\section{Effective charge from a spin--orbit doublet}

Two $2p$ core-level energies of an atom in a model metal line are to be converted into the two parameters of the potential that binds the electron. We use atomic units with $c=1/\alpha$, measure energies from the rest energy, and write the spin as $\mathbf s=\boldsymbol\sigma/2$.

\subsection{Spin separation}

Expand the large component of a one-electron Dirac spinor in real functions $\chi_\mu$ times spin functions, and the small component in the same basis acted on by $\boldsymbol\sigma\cdot\mathbf p/2c$. For a real central potential $V(r)$ the Dirac equation becomes
\begin{equation}
DC=EMC,\qquad
D=\begin{pmatrix}V&T\\T&W/4c^2-T\end{pmatrix},\qquad
M=\begin{pmatrix}S&0\\0&T/2c^2\end{pmatrix},
\label{eq:dirac}
\end{equation}
where $S$, $T$, $V$ and $W$ are the matrices of $1$, $p^2/2$, $V(r)$ and
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p
=\mathbf p\cdot V\mathbf p+i\boldsymbol\sigma\cdot(\mathbf pV\times\mathbf p)
=\mathbf p\cdot V\mathbf p+\frac1r\frac{dV}{dr}\,\boldsymbol\sigma\cdot\mathbf L .
\end{equation}
The two terms define a real spin-free matrix $W_{\rm sf}$ and a spin--orbit matrix $W_{\rm so}$. Set $W=W_{\rm sf}+\lambda W_{\rm so}$, with physical value $\lambda=1$.

Let a gap separate the electronic solutions from the negative-energy ones. Collect the upper and lower halves of the electronic eigenvectors in $C_L$ and $C_S$, take $C_L$ to be invertible, and define, with the principal square root,
\begin{equation}
X=C_SC_L^{-1},\quad
\tilde S=S+\frac{X^\dagger TX}{2c^2},\quad
R=(\tilde S^{-1}S)^{1/2},\quad
Y=\begin{pmatrix}R\\XR\end{pmatrix}.
\end{equation}
Then $Y^\dagger MY=R^\dagger\tilde SR=S$, and the two-component Hamiltonian $h=Y^\dagger DY$ reproduces the electronic eigenvalues through $ha=ESa$, with $C=Ya$. At $\lambda=0$ the matrices $D$ and $M$ are real and spin-free, and so are $X_0$ and $R_0$.

With the subscript 1 marking coefficients of $\lambda$,
\begin{equation}
h_1=Y_0^\dagger D_1Y_0+Y_1^\dagger D_0Y_0+Y_0^\dagger D_0Y_1 .
\end{equation}
Take eigenvectors $a$, $b$ of $h_0$ with the same eigenvalue $E_0$. Because $D_0Y_0a=E_0MY_0a$, and likewise for $b$, the last two terms contribute $E_0\,a^\dagger(Y^\dagger MY)_1b$. This vanishes, since $Y^\dagger MY=S$ does not depend on $\lambda$. Within a degenerate level, $h_1$ therefore has the matrix elements of
\begin{equation}
H_{\rm so}=\frac{1}{4c^2}R_0^\dagger X_0^\dagger W_{\rm so}X_0R_0 ,
\label{eq:hso}
\end{equation}
which gives the first-order shifts. For $c\to\infty$ the lower row of \eqref{eq:dirac} yields $C_S=C_L$, so $X_0=R_0=1$. With these values \eqref{eq:hso} is the matrix of the Pauli operator
\begin{equation}
\frac{1}{2c^2r}\frac{dV}{dr}\,\mathbf L\cdot\mathbf s .
\end{equation}

\subsection{The forward model}

Assume $V(r)=-Z/r+U$, with an unknown effective charge $Z$ and an unknown constant offset $U$. The assumed basis consists of real $l=1$ harmonics times $re^{-\zeta_nr}$, with $\zeta_n=2^{n-4}Z$ and $n=1,\dots,8$. For $U=0$ and $\eta=\zeta_m+\zeta_n$, the radial integrals are
\begin{equation}
\begin{gathered}
S_{mn}=\frac{24}{\eta^5},\qquad
T_{mn}=\frac{12\zeta_m\zeta_n}{\eta^5},\qquad
V_{mn}=-\frac{6Z}{\eta^4},\\
(W_{\rm sf})_{mn}=-\frac{Z}{\eta^2}-\frac{6Z\zeta_m\zeta_n}{\eta^4},\qquad
w_{mn}=\frac{Z}{\eta^2},
\end{gathered}
\end{equation}
where $W_{\rm so}=w\,\boldsymbol\sigma\cdot\mathbf L$. The offset adds $US$ to $V$ and $2UT$ to $W_{\rm sf}$, hence $UM$ to $D$. It shifts every eigenvalue by $U$ and leaves $X_0$ and $R_0$ unchanged.

Let $\varepsilon(Z)$ be the lowest eigenvalue of $h_0$ at $U=0$, and $a$ its radial vector, with $a^\dagger Sa=1$. Since $\boldsymbol\sigma\cdot\mathbf L$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$, the first-order levels are
\begin{equation}
E_{3/2}=\varepsilon+U+\tfrac13\Delta,\qquad
E_{1/2}=\varepsilon+U-\tfrac23\Delta,
\label{eq:levels}
\end{equation}
with
\begin{equation}
\Delta(Z)=3\left.\frac{dE_{3/2}}{d\lambda}\right|_{0}
=\frac{3}{4c^2}\,a^\dagger R_0^\dagger X_0^\dagger wX_0R_0\,a
\equiv\frac{Z^4}{32c^2}\,f(Z).
\label{eq:split}
\end{equation}
The basis contains the hydrogenic $2p$ function, for which $\langle r^{-3}\rangle=Z^3/24$, so $f=1$ in the Pauli limit.

\subsection{Inversion}

The data, made for this exercise, are the binding energies $B_{3/2}=905.2$~eV and $B_{1/2}=924.1$~eV, with independent standard errors $u=0.1$~eV. We identify $B_j$ with $-E_j$. By \eqref{eq:levels}, the difference and the weighted mean separate the unknowns:
\begin{equation}
\Delta(Z)=B_{1/2}-B_{3/2},\qquad
U=-\bar B-\varepsilon(Z),\qquad
\bar B=\tfrac13(2B_{3/2}+B_{1/2}).
\label{eq:inverse}
\end{equation}
Here $\Delta=18.9$~eV and $\bar B=911.5$~eV. The Pauli limit gives $Z_P=(32c^2\Delta)^{1/4}=25.42$. Iterating $Z\leftarrow Z_Pf(Z)^{-1/4}$ from this value solves \eqref{eq:split}, with
\begin{equation}
Z=25.31,\qquad f=1.0165,\qquad
\varepsilon=-2190\ \text{eV},\qquad
U=1279\ \text{eV}.
\end{equation}

\subsection{Propagation of errors}

Let primes denote derivatives with respect to $Z$, and put $q=-\varepsilon'/\Delta'$. Linearising \eqref{eq:inverse} gives
\begin{equation}
\delta Z=\frac{\delta B_{1/2}-\delta B_{3/2}}{\Delta'},\qquad
\delta U=\left(q-\tfrac13\right)\delta B_{1/2}-\left(q+\tfrac23\right)\delta B_{3/2}.
\end{equation}
Averaging squares and products over the independent data errors yields, with $\beta=2q+\tfrac13$, the standard errors and the correlation coefficient
\begin{equation}
u_Z=\frac{\sqrt2\,u}{\Delta'},\qquad
u_U=u\sqrt{\frac{1+\beta^2}{2}},\qquad
\rho=\frac{\beta}{\sqrt{1+\beta^2}}.
\end{equation}
Central differences at the solution give $\Delta'=3.01$~eV and $\varepsilon'=-174$~eV, so $q=57.8$. Hence
\begin{equation}
Z=25.31\pm0.05,\qquad
U=(1279\pm8)\ \text{eV},\qquad
\rho=0.99996.
\end{equation}
The error of $U$ is 82 times that of a single datum, because an error in the splitting moves $Z$, and $Z$ moves $\varepsilon$. The combination $U+\varepsilon(Z)=-\bar B$ has the standard error $\sqrt5\,u/3=0.075$~eV.

The error due to the first-order treatment and the finite basis follows from the Dirac--Coulomb levels. For a point charge with $Z<c$ they give the splitting
\begin{equation}
\Delta_D=c^2\left[\sqrt{1-\frac{Z^2}{4c^2}}-\sqrt{\frac{1+\sqrt{1-Z^2/c^2}}{2}}\,\right].
\end{equation}
Equating it to the datum yields $Z_D=25.28$. The charge inferred with \eqref{eq:hso} exceeds $Z_D$ by $0.69\,u_Z$, and the Pauli estimate exceeds it by $2.9\,u_Z$. For these data the first-order operator thus recovers the model's charge within one standard error, whereas the Pauli limit is off by more than two.

The first-order and Pauli splittings are compared with the Dirac--Coulomb splitting $\Delta_D$ as functions of $Z$, with horizontal lines at the datum, 18.9 eV, and at one standard error, $\sqrt2\,u=0.14$ eV, on either side. Both approximations lie below $\Delta_D$ and therefore reach the datum at a larger charge. At $Z_D=25.28$ the first-order curve is still within one standard error of the datum, while the Pauli curve is well outside that range.

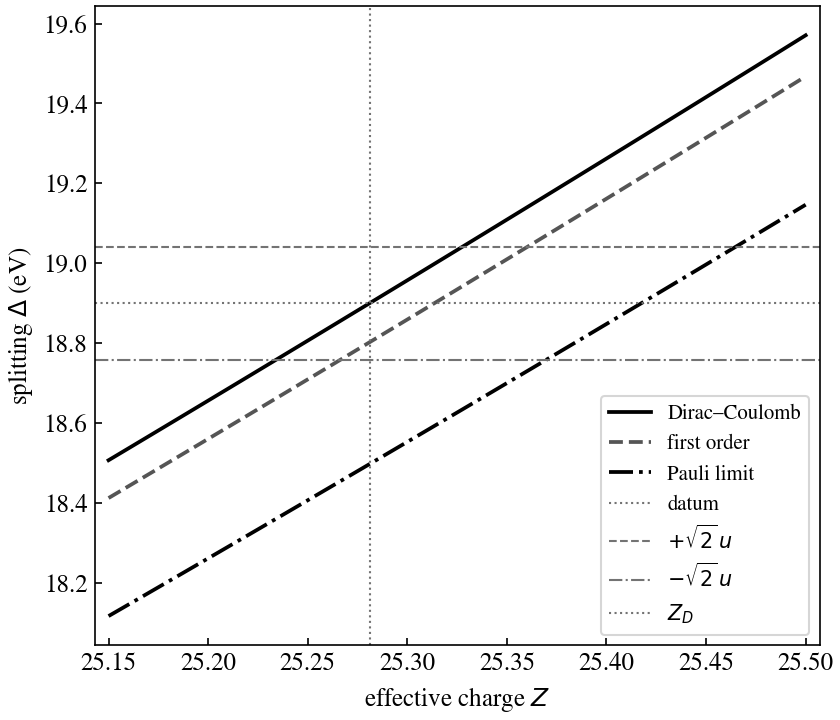

